# Remark on the electron's path in curve B

The manuscript concludes from curve B that an energy difference of 20 meV between the ribbon's edges lets the electron cross the junction, but holds it back on the far side. The figure alone doesn't support the second half.

Follow the electron. It enters from the n-type side of a clean zigzag ribbon, modelled with nearest-neighbour hopping, no interactions and a constant field. On the left, B lies on top of D: the same ribbon, ten chains wide, but D has equal edges. Both curves then stay near zero for tens of femtoseconds, because the bands are almost flat there and the electron has hardly any velocity. On the right they part, and D returns to the n-type side.

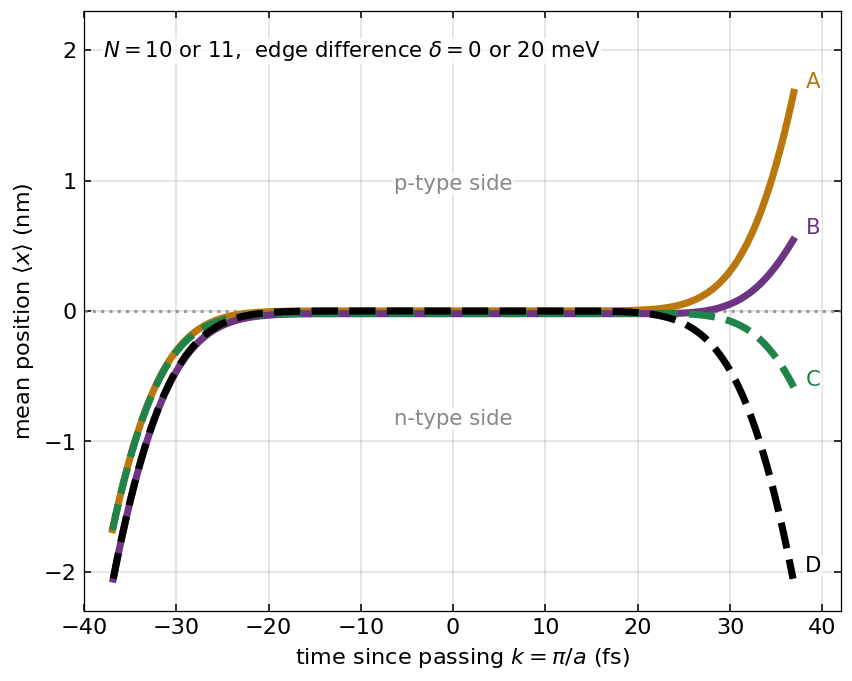

B ends much closer to the junction than D. But the vertical axis is a mean. One electron displaced slightly to the right could give this value, and so could a superposition of a transmitted and a reflected part, both farther out.

The band energies can decide. The total energy is fixed at zero, so the mean position follows the mean band energy. At the final wavevector, the two lowest bands lie at nearly opposite energies $\pm E$, which correspond to positions $\mp X$. D gives $X$ directly, as the depth of its last point. No band corresponds to B's final height $h$, so the electron must occupy both. With probability $p$ of transmission,

$$h\approx pX-(1-p)X,\qquad p\approx\tfrac12\left(1+\frac hX\right).$$

Read off $h$ and $X$, and $p$ comes out a little above 60%. The electron isn't held back; its wave is divided.

I therefore ask the authors to add two things:

1. the energies of both bands at the final wavevector;
2. the probability in each band against time, continued until it stops changing.

The same data would settle curve C, whose partner is A. There the mean ends on the n-type side, yet a substantial part of the wave has crossed.